# Wilson chain hoppings from logarithmic discretisation

## Problem

An impurity is coupled to a flat conduction band $[-D,D]$. The band is cut at the energies $\pm D\Lambda^{-m}$, $m=0,1,2,\dots$, and one state is kept per interval. Show that the kept states can be rearranged into a semi-infinite chain with zero on-site energies, and find the hoppings $t_n$ in closed form. Obtain their behaviour at large $n$, bound the effect of cutting the chain, and find the length needed to reach a given Kondo temperature.

## Premises and conventions

**P1. Band.** Energies are measured from the Fermi level, which lies at the band centre. The band electrons do not interact with one another, and their density of states is constant on $[-D,D]$:

$$H_{\rm band}=\sum_\sigma\int_{-D}^{D}d\varepsilon\;\varepsilon\,c^\dagger_{\varepsilon\sigma}c_{\varepsilon\sigma},\qquad \{c_{\varepsilon\sigma},c^\dagger_{\varepsilon'\sigma'}\}=\delta_{\sigma\sigma'}\,\delta(\varepsilon-\varepsilon').$$

**P2. Coupling.** The coupling amplitude is independent of energy, so the impurity couples to the band through the single normalised orbital

$$f_{0\sigma}=\frac{1}{\sqrt{2D}}\int_{-D}^{D}d\varepsilon\;c_{\varepsilon\sigma}.$$

The Hamiltonian is $H=H_{\rm loc}+H_{\rm band}$, where $H_{\rm loc}$ contains the impurity operators and $f_{0\sigma}$. For an Anderson impurity with level $\varepsilon_d$, repulsion $U$ and hybridisation $V$,

$$H_{\rm loc}=\varepsilon_d\sum_\sigma n_{d\sigma}+Un_{d\uparrow}n_{d\downarrow}+V\sum_\sigma\left(d^\dagger_\sigma f_{0\sigma}+f^\dagger_{0\sigma}d_\sigma\right).$$

For a Kondo impurity, $H_{\rm loc}$ is the exchange between the impurity spin and the spin of the orbital $f_0$. The derivation leaves $H_{\rm loc}$ unchanged and covers both cases.

**P3. Mesh.** Let $\Lambda>1$ and $q=1/\Lambda$, so that $0<q<1$. The intervals are $I_{m+}=[Dq^{m+1},Dq^m]$ and their mirror images $I_{m-}=[-Dq^m,-Dq^{m+1}]$. The label $s=\pm1$ denotes the sign of the energy.

**P4. Truncation.** The state kept in each interval is the one with constant amplitude over that interval. The matrix elements of $H_{\rm band}$ that connect it to the other states of the interval are set to zero. This is the approximation that defines the discretised model.

**Conventions.** Chain sites are numbered from $n=0$, and $t_n$ joins sites $n$ and $n+1$. Phases are chosen so that $t_n>0$. The transformations act on both spin directions alike, so the spin index is suppressed until the result is stated.

## Step 1. The discretised band

The interval $I_{ms}$ has width $w_m$ and midpoint $s\xi_m$, where

$$w_m=D(1-q)q^m,\qquad \xi_m=\xi_0\,q^m,\qquad \xi_0=\frac D2(1+q).\tag{1}$$

On each interval take the Fourier basis

$$\psi_{msp}(\varepsilon)=\frac{1}{\sqrt{w_m}}\exp\!\left[\frac{2\pi i\,p\,(\varepsilon-s\xi_m)}{w_m}\right],\qquad p=0,\pm1,\pm2,\dots,$$

with $\psi_{msp}=0$ outside $I_{ms}$. These functions are orthonormal and complete on the band. The operators $a_{msp}=\int d\varepsilon\,\psi^*_{msp}\,c_\varepsilon$ are therefore canonical fermions, and $c_\varepsilon=\sum_{msp}\psi_{msp}(\varepsilon)\,a_{msp}$.

The integral of $\psi_{msp}$ is $\sqrt{w_m}$ for $p=0$ and zero for $p\ne0$. Inserting the expansion into P2 and writing $a_{ms}\equiv a_{ms0}$ gives

$$f_0=\sum_{m,s}\gamma_m\,a_{ms},\qquad \gamma_m^2=\frac{w_m}{2D}=\frac{1-q}{2}\,q^m,\tag{2}$$

with $\gamma_m>0$. The geometric series gives $\sum_{m,s}\gamma_m^2=1$. The orbital $f_0$ thus lies wholly in the space of the kept states, and P4 does not alter $H_{\rm loc}$.

The band energy has no matrix elements between different intervals, because they do not overlap. Within one interval substitute $\varepsilon=s\xi_m+w_mu$ and put $k=p'-p$:

$$\int d\varepsilon\,\psi^*_{msp}\,\varepsilon\,\psi_{msp'}=\int_{-1/2}^{1/2}du\,(s\xi_m+w_mu)\,e^{2\pi iku}=\begin{cases}s\xi_m,&k=0,\\[1mm] \dfrac{(-1)^k\,w_m}{2\pi ik},&k\neq0.\end{cases}\tag{3}$$

The second line follows from one integration by parts. The element that joins the kept state to the state $p\neq0$, divided by $\xi_m$, has modulus $(\Lambda-1)/[\pi|p|(\Lambda+1)]$. This ratio is the same in every interval and tends to zero as $\Lambda\to1$.

By P4 these elements are dropped. The states with $p\ne0$ then couple neither to the impurity nor to the kept states. They form an independent free system and are omitted. What remains of the band is

$$H_\Lambda=\xi_0\sum_{m,s}x_{ms}\,a^\dagger_{ms}a_{ms},\qquad x_{ms}=s\,q^m.\tag{4}$$

## Step 2. Orthogonal polynomials

The chain must start from $f_0$. Applying the one-particle Hamiltonian (4) to this orbital multiplies its components $\gamma_m$ by $\xi_0x_{ms}$, so repeated application generates vectors whose components are $\gamma_m$ times a polynomial in $x_{ms}$. The scalar products of such vectors are values of the average

$$\langle g\rangle=\sum_{m,s}\gamma_m^2\,g(x_{ms})=\frac{1-q}{2}\sum_{m=0}^\infty q^m\left[g(q^m)+g(-q^m)\right].\tag{5}$$

Odd functions average to zero, and the even moments are geometric series:

$$\mu_{2k}=\langle x^{2k}\rangle=\frac{1-q}{1-q^{2k+1}}.\tag{6}$$

A nonzero polynomial cannot vanish at all of the infinitely many points $x_{ms}$, so the average of its square is positive. Gram–Schmidt orthogonalisation of $1,x,x^2,\dots$ therefore never terminates. It gives a unique sequence of monic polynomials $P_n(x)=x^n+\dots$ with

$$\langle P_nP_{n'}\rangle=h_n\,\delta_{nn'},\qquad h_n>0,\qquad P_0=1,\quad h_0=1.$$

Two properties will be needed.

**Leading-coefficient rule.** Let $Q$ be a polynomial of degree at most $n$, and let $\kappa$ be its coefficient of $x^n$. Then $Q-\kappa P_n$ is a combination of $P_0,\dots,P_{n-1}$, each orthogonal to $P_n$. Hence

$$\langle P_n\,Q\rangle=\kappa\,h_n.\tag{7}$$

In particular, the average vanishes when the degree of $Q$ is below $n$.

**Parity.** The average (5) is unchanged by $x\to-x$. The polynomials $(-1)^nP_n(-x)$ are therefore monic and orthogonal too, and uniqueness gives

$$P_n(-x)=(-1)^nP_n(x).\tag{8}$$

## Step 3. The chain form

Define

$$f_n=\sum_{m,s}O_{n,ms}\,a_{ms},\qquad O_{n,ms}=\frac{\gamma_m\,P_n(x_{ms})}{\sqrt{h_n}}.$$

For $n=0$ this is the orbital (2). Orthogonality of the polynomials gives $\{f_n,f^\dagger_{n'}\}=\delta_{nn'}$.

The new orbitals are also complete. Each point $x_{ms}$ is isolated, so a vector with finitely many nonzero components can be written as $\gamma_m\,g(x_{ms})$ with $g$ continuous on $[-1,1]$. By the Weierstrass theorem, $g$ is a uniform limit of polynomials. Since the weights $\gamma_m^2$ sum to one, uniform convergence implies convergence in norm. Vectors with finitely many components are dense, so the $f_n$ span the whole space of kept states.

The real matrix $O$ is thus orthogonal, and $a_{ms}=\sum_nO_{n,ms}f_n$. Substitution in (4) gives

$$H_\Lambda=\xi_0\sum_{n,n'}\frac{\langle x\,P_nP_{n'}\rangle}{\sqrt{h_nh_{n'}}}\;f^\dagger_nf_{n'}.$$

The coefficient is symmetric in $n$ and $n'$, so it suffices to consider $n'\ge n$. There are three cases.

- For $n'\ge n+2$, the polynomial $xP_n$ has degree below $n'$, and the coefficient vanishes by (7). The matrix is tridiagonal.
- For $n'=n$, the function $xP_n^2$ is odd by (8), and its average vanishes. **All on-site energies are zero.**
- For $n'=n+1$, the polynomial $xP_n$ is monic of degree $n+1$, and (7) gives $\langle xP_nP_{n+1}\rangle=h_{n+1}$.

Therefore

$$H_\Lambda=\sum_{n=0}^\infty t_n\left(f^\dagger_nf_{n+1}+f^\dagger_{n+1}f_n\right),\qquad t_n=\xi_0\sqrt{\frac{h_{n+1}}{h_n}}.\tag{9}$$

It remains to find the ratio of successive norms.

## Step 4. The scaling identity of the mesh

Multiplication by $q$ maps each mesh point onto the next one inward. For an even polynomial $g$, definition (5) gives

$$\langle g(x)\rangle=(1-q)\sum_{m=0}^\infty q^m g(q^m),\qquad q\,\langle g(qx)\rangle=(1-q)\sum_{m=0}^\infty q^{m+1}g(q^{m+1}).$$

The second series is the first without its $m=0$ term. Both converge absolutely, and subtraction leaves

$$\big\langle\,g(x)-q\,g(qx)\,\big\rangle=(1-q)\,g(1).\tag{10}$$

This identity ties averages to values at the edge of the mesh. Introduce the abbreviations

$$A_n=P_n(1),\qquad B_n=P_n(1/q).$$

## Step 5. Three applications of the identity

**First choice.** Take $g(x)=P_n(x)P_n(x/q)$, which is even by (8). The polynomial $P_n(x/q)$ has leading coefficient $q^{-n}$, so (7) gives $\langle g(x)\rangle=q^{-n}h_n$. Likewise $g(qx)=P_n(qx)P_n(x)$ has the average $q^nh_n$. Equation (10) becomes

$$(1-q)\,A_nB_n=\left(q^{-n}-q^{n+1}\right)h_n=q^{-n}\left(1-q^{2n+1}\right)h_n.\tag{11}$$

**Second choice.** Take $g(x)=P_{n+1}(x)P_n(x/q)/x$. The numerator is an odd polynomial, so $g$ is an even polynomial. Here $q\,g(qx)=P_{n+1}(qx)P_n(x)/x$. Adding and subtracting $P_{n+1}(x)P_n(x)/x$ gives

$$g(x)-q\,g(qx)=P_{n+1}(x)\,\frac{P_n(x/q)-P_n(x)}{x}+P_n(x)\,\frac{P_{n+1}(x)-P_{n+1}(qx)}{x}.$$

Both fractions are polynomials, because the constant terms cancel in their numerators. The first has degree below $n$, so its product with $P_{n+1}$ averages to zero. The second has degree $n$ and leading coefficient $1-q^{n+1}$. Equations (7) and (10) give

$$(1-q)\,A_{n+1}B_n=\left(1-q^{n+1}\right)h_n.\tag{12}$$

**Third choice.** Take $g(x)=P_n(x)P_{n+1}(x/q)/x$, again an even polynomial. Now $q\,g(qx)=P_n(qx)P_{n+1}(x)/x$, and the same rearrangement gives

$$g(x)-q\,g(qx)=P_n(x)\,\frac{P_{n+1}(x/q)-P_{n+1}(x)}{x}+P_{n+1}(x)\,\frac{P_n(x)-P_n(qx)}{x}.$$

The first fraction has degree $n$ and leading coefficient $q^{-n-1}-1$. The second has degree below $n$ and contributes nothing to the average. Hence

$$(1-q)\,A_nB_{n+1}=q^{-n-1}\left(1-q^{n+1}\right)h_n.\tag{13}$$

## Step 6. Elimination of the edge values

The four edge values can be paired in two ways:

$$(A_nB_n)(A_{n+1}B_{n+1})=(A_{n+1}B_n)(A_nB_{n+1}).$$

Multiply by $(1-q)^2$. On the left use (11) at $n$ and at $n+1$, and on the right use (12) and (13):

$$q^{-2n-1}\left(1-q^{2n+1}\right)\left(1-q^{2n+3}\right)h_nh_{n+1}=q^{-n-1}\left(1-q^{n+1}\right)^2h_n^2.$$

Since $h_n>0$, this can be solved for the ratio:

$$\frac{h_{n+1}}{h_n}=\frac{q^n\left(1-q^{n+1}\right)^2}{\left(1-q^{2n+1}\right)\left(1-q^{2n+3}\right)}.\tag{14}$$

Insert (14) and $\xi_0$ from (1) into (9), put $q=1/\Lambda$, and restore the spin index. Under P1–P4, for every $\Lambda>1$ and every $n\ge0$, the discretised Hamiltonian is

$$H_{\rm chain}=H_{\rm loc}+\sum_\sigma\sum_{n=0}^\infty t_n\left(f^\dagger_{n\sigma}f_{n+1,\sigma}+f^\dagger_{n+1,\sigma}f_{n\sigma}\right),$$

$$\boxed{\;t_n=\frac{D\,(1+\Lambda^{-1})\,(1-\Lambda^{-n-1})}{2\sqrt{(1-\Lambda^{-2n-1})(1-\Lambda^{-2n-3})}}\;\Lambda^{-n/2}\;}\tag{15}$$

## Step 7. Behaviour at large n

Write $t_n=r_n\,t_n^\infty$, with

$$t_n^\infty=\frac D2\left(1+\Lambda^{-1}\right)\Lambda^{-n/2},\qquad r_n=\frac{1-q^{n+1}}{\sqrt{(1-q^{2n+1})(1-q^{2n+3})}}.\tag{16}$$

The denominator of $r_n$ is below one, so $r_n>1-q^{n+1}$. Each factor under the root is at least $1-q^{n+1}$, and the second is strictly larger, so $r_n<1$. Thus

$$0<1-r_n<\Lambda^{-n-1}.\tag{17}$$

The ratio $t_n/t_n^\infty$ tends to one from below, with a deviation smaller than $\Lambda^{-n-1}$. It follows that $t_{n+1}/t_n\to\Lambda^{-1/2}$: far along the chain, two further sites lower the hopping by a factor $\Lambda$.

## Step 8. Checks

**Lowest orders.** Parity and orthogonality give $P_1=x$ and $P_2=x^2-\mu_2$, so $h_1=\mu_2$ and $h_2=\mu_4-\mu_2^2$. With (6),

$$\frac{h_1}{h_0}=\frac{1-q}{1-q^3},\qquad \frac{h_2}{h_1}=\frac{1-q^3}{1-q^5}-\frac{1-q}{1-q^3}=\frac{q\,(1-q^2)^2}{(1-q^3)(1-q^5)}.$$

These agree with (14) at $n=0$ and $n=1$.

**Second moment.** In the continuous band, the mean square energy of the orbital $f_0$ is $D^2/3$. In the chain it is $t_0^2=D^2(1+q)^2/[4(1+q+q^2)]$. The difference is

$$\frac{D^2}{3}-t_0^2=\frac{D^2(1-q)^2}{12\,(1+q+q^2)}.\tag{18}$$

It must equal the weighted sum of the squared elements of (3) that P4 removed. Using $\sum_{p\ne0}p^{-2}=\pi^2/3$, that sum is

$$\sum_{m,s}\gamma_m^2\sum_{p\neq0}\frac{w_m^2}{4\pi^2p^2}=\sum_{m,s}\gamma_m^2\,\frac{w_m^2}{12}=\frac{D^2(1-q)^3}{12\,(1-q^3)},$$

which equals (18).

**Fine mesh.** For $\Lambda\to1$ at fixed $n$, use $(1-q^k)/(1-q)\to k$ in (15). Then $t_n\to D(n+1)/\sqrt{(2n+1)(2n+3)}$. In particular $t_0^2\to D^2/3$, the value for the continuous band.

## Step 9. Cutting the chain

Keep the sites $0,\dots,N$ and remove all hoppings $t_n$ with $n\ge N$. As a convention, the cut chain *reaches* the temperature $T$ when the first removed hopping satisfies $t_N\le k_BT$. Since $t_N<t_N^\infty$, a sufficient condition is

$$N\ge n_*=\frac{2\ln(\xi_0/k_BT)}{\ln\Lambda}.\tag{19}$$

The effect of the cut on the interacting spectrum can also be bounded. For one spin direction, the operator $f_n^\dagger f_{n+1}+f_{n+1}^\dagger f_n$ has the eigenvalues $0$ and $\pm1$, so its norm is one. By the triangle inequality, the norm of the removed part of the Hamiltonian is at most

$$2\sum_{n=N}^\infty t_n<\delta_N\equiv\frac{2\,\xi_0\,\Lambda^{-N/2}}{1-\Lambda^{-1/2}}.\tag{20}$$

Compare a chain of any finite length beyond $N$ with the same chain after these hoppings have been removed, the detached sites staying at zero energy. By Weyl's inequality for Hermitian matrices, corresponding many-body eigenvalues, taken in ascending order, differ by less than $\delta_N$. This holds for any strength of the interaction in $H_{\rm loc}$. The stricter requirement $\delta_N\le k_BT$ is met when

$$N\ge n_*+\frac{2}{\ln\Lambda}\,\ln\frac{2}{1-\Lambda^{-1/2}}.\tag{21}$$

## Numerical illustration

The setting is a magnetic impurity in a metal line, such as an iron atom in copper wiring. Represent it by the model P1–P4, with an assumed half-bandwidth $D$ = 5 eV and an assumed Kondo temperature $T_K$ = 30 K, which serves as the temperature to be reached. The results are those of this model. Take $\Lambda$ = 2.

The two energy scales are $\xi_0$ = 3.75 eV and $k_BT_K$ = 2.585 meV. By (18), the discretisation removes 3.57 percent of the mean square energy of $f_0$. Equations (15) and (16) give the following values.

| $n$ | $t_n$ (meV) | $t_n^\infty$ (meV) | $1-r_n$ |
|---|---|---|---|
| 0 | 2835 | 3750 | 0.244 |
| 1 | 2160 | 2652 | 0.185 |
| 2 | 1673 | 1875 | 0.108 |
| 5 | 652.8 | 662.9 | 0.0153 |
| 10 | 117.1 | 117.2 | 4.88 × 10⁻⁴ |
| 21 | 2.590 | 2.590 | 2.38 × 10⁻⁷ |
| 22 | 1.831 | 1.831 | 1.19 × 10⁻⁷ |

Condition (19) gives $n_*$ = 21.005, so $N$ = 22 is sufficient.

To see that no shorter chain meets the convention, note that (17) implies $t_{n+1}/t_n<\sqrt q/(1-q^{n+1})$. For $q=1/2$ and $n\ge1$ the right side is at most $2\sqrt2/3<1$, and the table shows $t_1<t_0$. The hoppings therefore decrease along the whole chain. The hopping $t_{N-1}$ still exceeds $k_BT_K$, by 0.17 percent, and so every earlier hopping exceeds it too.

Step 9 is illustrated by plotting the hoppings (15) and their asymptotes $t_n^\infty$ against $n$, treated as continuous, for $\Lambda$ = 2 and $\Lambda = 3$ at fixed $D$ = 5 eV. The hoppings approach the asymptotes from below within a few sites and then fall along straight lines on the logarithmic scale. For $\Lambda$ = 2 they cross $k_BT_K$ = 2.585 meV close to $n_*$ = 21.005, while on the coarser mesh they cross it already near $n$ = 13.

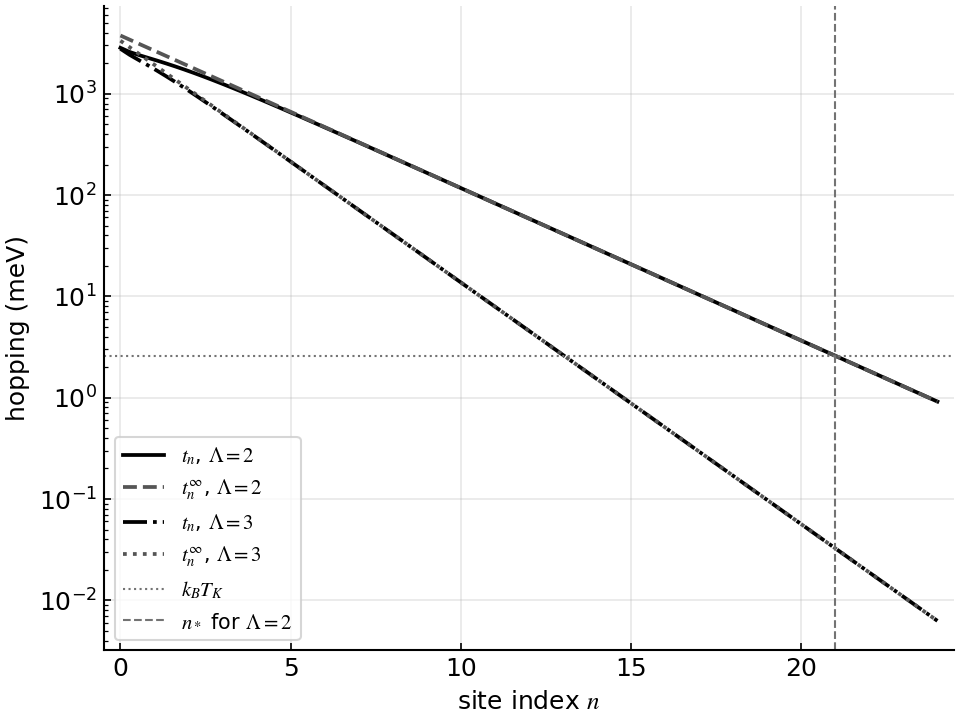

**The model reaches $T_K$ at $N$ = 22, that is, with 23 chain sites besides the impurity.** By (19), each further factor of ten in temperature adds 6.64 to $n_*$. The stricter condition (21), which keeps the shift of every many-body level below $k_BT_K$, is met from $N$ = 27 onward, where $\delta_N$ = 2.21 meV.